# Droplet picture of the metal-insulator threshold: does the parabolic band matter in n-HgCdTe?

## Question

I am trying to estimate where a heavily doped, strongly compensated n-type semiconductor turns metallic. With $N$ the total concentration of charged impurities, $n$ the electron concentration and $a$ the effective Bohr radius, the scaling argument for $Na^3\gg1$ gives droplets of size $a(Na^3)^{-1/9}$ with Fermi energy $(\hbar^2/ma^2)(Na^3)^{4/9}$, whatever $n$ is. The droplets merge at $n_c\sim N(Na^3)^{-1/3}$.

My case is n-type Hg$_{1-x}$Cd$_x$Te with $x$ = 0.2 and $N$ = 3 × 10¹⁷ cm⁻³, which I want to represent by a two-band model with a small gap. The derivation uses one effective mass at all energies. Where does that assumption enter, and how far does $n_c$ move if I drop it?

## Answer

**Short version.** The parabolic band enters at one step, the Fermi energy of a droplet. Replacing it by a two-band dispersion with gap $E_g$ raises the threshold:

$$\frac{n_c}{n_0}=1+\frac{E_F}{E_g}\simeq 1+\frac{E_0}{E_g},\qquad n_0=N(Na^3)^{-1/3},\quad E_0=\frac{\hbar^2}{ma^2}(Na^3)^{4/9}.$$

Here $E_F$ is the droplet Fermi energy in the two-band model, and $E_0$ is its parabolic value. For the model parameters assumed below, the first correction is 10.3 percent.

### Premises and conventions

- The temperature is zero. All impurities are ionised and placed independently of one another. Donors and acceptors are singly charged, so $N=N_D+N_A$ and $n=N_D-N_A\ll N$.
- $e^2$ stands for $q^2/4\pi\varepsilon_0$, with $q$ the elementary charge. The static dielectric constant is $\kappa$, the band-edge mass is $m$, and $a=\kappa\hbar^2/me^2$.
- Energies in a droplet are measured from the local bottom of the conduction band.
- Numerical prefactors in the scaling estimates are set to 1. I restore them near the end to see what they do to the correction.

### The derivation, with the dispersion left open

Take a region of size $R$. It contains $NR^3$ impurities on average, and its net impurity charge fluctuates by $e(NR^3)^{1/2}$. The corresponding fluctuation of the electron's potential energy is

$$\gamma(R)=\frac{e^2}{\kappa R}(NR^3)^{1/2}=\frac{e^2}{\kappa}(NR)^{1/2}.$$

This grows with $R$, so something has to stop it. The region has $nR^3$ electrons available on average, and they can compensate the typical excess charge once $nR^3=(NR^3)^{1/2}$. That defines the nonlinear screening length and the amplitude at that length:

$$r_s=\frac{N^{1/3}}{n^{2/3}},\qquad \gamma(r_s)=\frac{e^2N^{2/3}}{\kappa n^{1/3}}.$$

So far this is electrostatics and counting. No effective mass has appeared.

Now ask how the electrons sit inside the wells. Neutralising a well of size $R$ requires the electron density

$$n_d(R)=\frac{(NR^3)^{1/2}}{R^3}=\frac{N^{1/2}}{R^{3/2}}.$$

Filling the well to that density costs a Fermi energy $\varepsilon(n_d)$. **This is where the band structure enters.** Since $\varepsilon$ increases with density, $\varepsilon(n_d(R))$ falls with $R$ while $\gamma(R)$ rises. The two curves cross at one size $R_d$:

$$\varepsilon\big(n_d(R_d)\big)=\gamma(R_d).$$

Below $R_d$, neutralising a well would cost more than its depth, so the relief on those scales stays unscreened. Above $R_d$, neutrality is affordable, but the density it requires has a Fermi energy below $\gamma(R_d)$. The electrons then cannot cover the relief of size $R_d$ and gather in its minima. The droplets therefore have size $R_d$ and Fermi energy $E_F=\gamma(R_d)$. Neither quantity contains $n$, provided that $r_s>R_d$.

The droplets merge when the large-scale amplitude has dropped to the Fermi energy, $\gamma(r_s)=E_F=\gamma(R_d)$. Because $\gamma$ is monotonic, this means $r_s=R_d$, and the definition of $r_s$ then gives

$$n_c=\frac{N^{1/2}}{R_d^{3/2}}=n_d(R_d).$$

The threshold concentration equals the density inside a droplet, for any increasing $\varepsilon(n)$. The fraction of volume occupied by droplets, $n/n_d$, reaches 1 at the same point. Eliminating $R_d$ leaves one equation for the threshold:

$$\varepsilon(n_c)=\frac{e^2N^{2/3}}{\kappa n_c^{1/3}}.\tag{1}$$

### The parabolic case

For a parabolic band, $\varepsilon(n)=T(n)$ with $T(n)=\hbar^2n^{2/3}/m$. Equation (1) becomes $n_c=me^2N^{2/3}/\kappa\hbar^2=N^{2/3}/a$, which is $n_0=N(Na^3)^{-1/3}$. Inserting it into $T$ gives $E_0=(\hbar^2/ma^2)(Na^3)^{4/9}$, and $r_s(n_0)$ gives the size $R_0=a(Na^3)^{-1/9}$. These are the results quoted in the question.

### Dropping the assumption

Use the isotropic two-band dispersion

$$\varepsilon\left(1+\frac{\varepsilon}{E_g}\right)=\frac{\hbar^2k^2}{2m}.$$

It has the same mass $m$ at the band edge and a smaller energy at any given $k\neq0$. The number of states inside a Fermi sphere depends on $k$ alone, so the relation between density and Fermi wave vector does not change. In the scaling convention, the right-hand side is again $T(n)$:

$$\varepsilon\left(1+\frac{\varepsilon}{E_g}\right)=\frac{\hbar^2n^{2/3}}{m}.$$

Measure the threshold in units of its parabolic value, $\nu=n_c/n_0$, and define $\beta=E_0/E_g$. The two sides of the balance scale as

$$\gamma=E_0\,\nu^{-1/3},\qquad T=E_0\,\nu^{2/3}.$$

Setting $\varepsilon=\gamma$ gives $\nu^{-1/3}(1+\beta\nu^{-1/3})=\nu^{2/3}$, or

$$\boxed{\;\nu=1+\beta\,\nu^{-1/3}\;}\tag{2}$$

Since $E_F=E_0\nu^{-1/3}$, the last term is $E_F/E_g$, which is the form in the short version. Expanding (2) in $\beta$ gives

$$\frac{n_c}{n_0}=1+\beta-\frac{\beta^2}{3}+\dots$$

The first correction is $+E_0/E_g$. Equation (2) also shows that $\nu>1$ and hence $\nu-1<\beta$, so the first-order term overestimates the shift.

The first-order line pulls away from the solution of (2) as $\beta$ grows. The figure shows the threshold ratio $n_c/n_0$ against $\beta=E_0/E_g$, from (2) and from its expansion to first and second order, with unit prefactors and no other parameter to fix. At $\beta=1$ the first-order result is 2, while (2) gives 1.82.

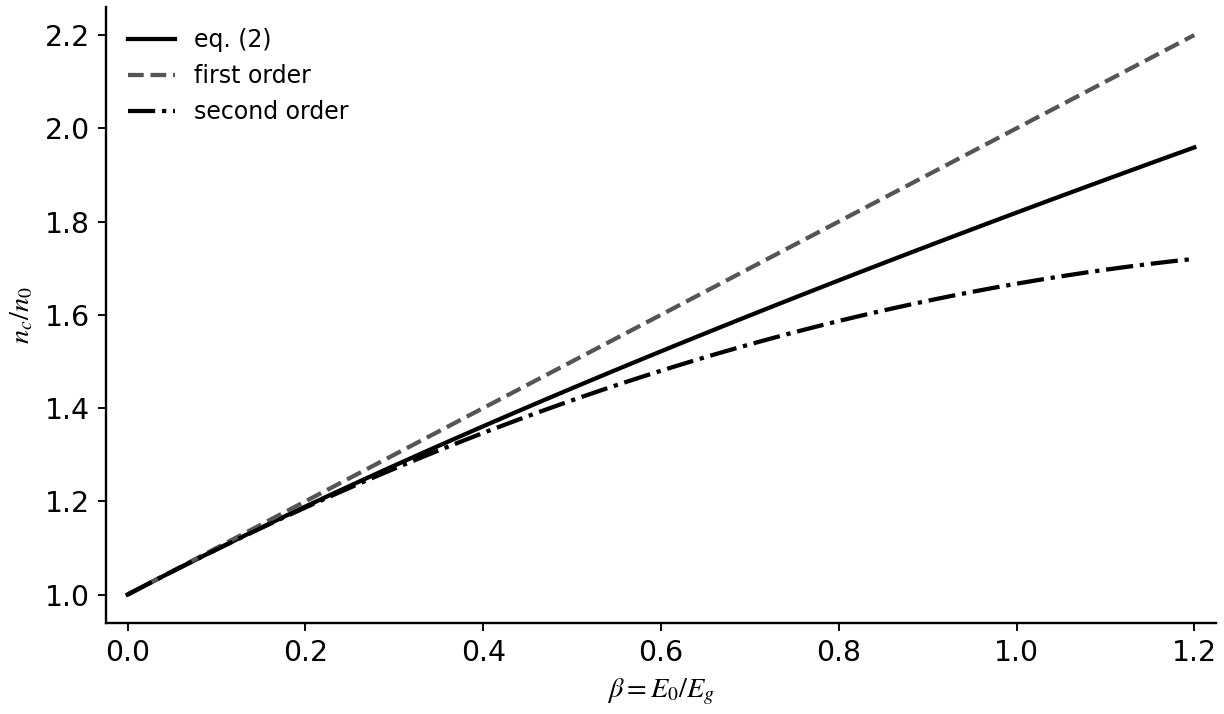

### Why the shift is not three times larger

There is a tempting shortcut. At fixed density $n_0$, the two-band Fermi energy is $E_0(1-\beta)$ to first order. The merging condition gives $n_c\propto E_F^{-3}$. Combining the two suggests a shift of $3\beta$.

The shortcut keeps the old droplet, but the droplet readjusts. A lower kinetic cost lets electrons neutralise smaller wells, so the droplet shrinks and its density rises. This restores part of the lost Fermi energy. From $R_d=R_0\nu^{-2/3}$ and $E_F=E_0\nu^{-1/3}$, the first-order changes are:

| Quantity | Parabolic value | Relative change |
|---|---|---|
| Droplet size | $a(Na^3)^{-1/9}$ | $-2\beta/3$ |
| Droplet Fermi energy | $(\hbar^2/ma^2)(Na^3)^{4/9}$ | $-\beta/3$ |
| Density in a droplet | $N(Na^3)^{-1/3}$ | $+\beta$ |
| Electrons per droplet | $(Na^3)^{1/3}$ | $-\beta$ |
| Threshold $n_c$ | $N(Na^3)^{-1/3}$ | $+\beta$ |

The Fermi energy drops by $\beta/3$ instead of $\beta$, and the cube in $n_c\propto E_F^{-3}$ turns this into $+\beta$.

The same first-order result holds for any isotropic band with $\varepsilon=T-\lambda T^2+\dots$, if $1/E_g$ is replaced by $\lambda$. The two-band form has $\lambda=1/E_g$.

### Size in the model

I use a model narrow-gap semiconductor with assumed parameters: $E_g$ = 0.1 eV, $m$ = 0.01 free-electron masses and $\kappa$ = 17. The results belong to this model; they become statements about your crystal only if its own parameters are inserted.

The effective Bohr radius is $a$ = 90.0 nm, and the energy unit $\hbar^2/ma^2$ is 0.942 meV. At your $N$, this gives:

- $Na^3$ = 218
- $R_0$ = 49.4 nm
- $E_0$ = 10.3 meV
- $\beta$ = 0.103

The parabolic threshold is $n_0$ = 4.98 × 10¹⁶ cm⁻³. Solving (2) moves it to $n_c$ = 5.48 × 10¹⁶ cm⁻³, a rise of 9.99 percent. The correction is about a tenth.

In terms of compensation, $N_A/N_D=(1-n/N)/(1+n/N)$. The threshold value of this ratio moves from 0.715 to 0.691. At fixed $N$, the corrected model therefore becomes metallic at a lower degree of compensation.

### What the dropped prefactors do

Equation (2) relies on power laws, so order-one prefactors can change $\beta$ but not the form of the equation. To see this, write the kinetic term as $T=C\hbar^2n^{2/3}/m$ and multiply the potential amplitude by a factor $g$. The parabolic balance then reads

$$C\left(\frac{n}{n_0}\right)^{2/3}=g\left(\frac{n}{n_0}\right)^{-1/3},$$

with the solution $n=(g/C)\,n_0$ and Fermi energy $g^{2/3}C^{1/3}E_0$. Measuring $n_c$ from this new parabolic threshold reproduces (2), with

$$\beta\;\to\;g^{2/3}C^{1/3}\,\frac{E_0}{E_g}.$$

For a spin-degenerate Fermi gas, $k_F=(3\pi^2n)^{1/3}$, so $C=(3\pi^2)^{2/3}/2$ = 4.79. Keeping $g=1$, the absolute parabolic threshold falls by this whole factor $C$, while $\beta$ is multiplied by $C^{1/3}$ = 1.69. The relative correction is thus less sensitive to this prefactor than the threshold itself.

The next table gives the rise of $n_c$ in percent, for your $N$ and for two other concentrations. Each rise is relative to the parabolic threshold with the same prefactors.

| $N$ (cm⁻³) | $Na^3$ | $C=1$, first order | $C=1$, eq. (2) | Fermi gas, first order | Fermi gas, eq. (2) |
|---|---|---|---|---|---|
| 10¹⁷ | 72.8 | 6.33 | 6.21 | 10.7 | 10.3 |
| 3 × 10¹⁷ | 218 | 10.3 | 9.99 | 17.4 | 16.5 |
| 10¹⁸ | 728 | 17.6 | 16.7 | 29.7 | 27.4 |

The Fermi-gas prefactor also lets us examine a premise I have used silently up to here: a local Fermi energy requires $k_FR_d\gg1$. In the parabolic case with $g=1$,

$$k_FR_d=(3\pi^2C)^{1/3}(Na^3)^{1/9},$$

which is 9.48 at your concentration.

### Heavier doping makes the assumption worse

The parabolic result is derived for $Na^3\gg1$, so one might expect it to improve steadily with doping. But

$$\beta=\frac{\hbar^2}{ma^2E_g}(Na^3)^{4/9}$$

also grows with $N$. With unit prefactors, the parabolic droplet theory therefore needs a window:

$$1\ll Na^3\ll\left(\frac{ma^2E_g}{\hbar^2}\right)^{9/4}.$$

The upper end of the window is 3.62 × 10⁴ in the model.

There is also a limit to the two-band treatment used here, because it assumes a full valence band. At the threshold, the bottom of a typical well lies $\gamma$ below the mean conduction-band edge. The Fermi level lies $E_F=\gamma$ above that bottom, which puts it at the mean edge. On a hill of height $\gamma$, the valence-band edge is at $\gamma-E_g$. It stays below the Fermi level if $\gamma<E_g$, that is, if $E_F<E_g$. By the first form of the result, this means

$$1<\frac{n_c}{n_0}<2.$$

Within these premises, nonparabolicity can at most double the threshold. Equation (2) reaches $\nu=2$ at $\beta=2^{1/3}$, which in the model with unit prefactors corresponds to $N$ = 8.36 × 10¹⁹ cm⁻³.

### If you change the gap

Suppose you compare model systems that share $\kappa$ and the high-energy slope of the band, $v=(E_g/2m)^{1/2}$, but have different gaps. The mass then follows the gap, $m=E_g/2v^2$, and $a\propto1/E_g$. With the coupling constant $\alpha=e^2/\kappa\hbar v$,

$$\beta=\frac{\alpha^2}{2}(Na^3)^{4/9}\;\propto\;N^{4/9}E_g^{-4/3}.$$

Halving the gap at fixed $N$ multiplies $\beta$ by $2^{4/3}$. For your $N$ and unit prefactors, the first-order correction would rise from 10.3 to 26.0 percent.

**To use this on your sample:** compute $E_0$ from the band-edge mass, divide it by the gap, and raise the parabolic threshold by that fraction. If the fraction is not small, solve (2) instead.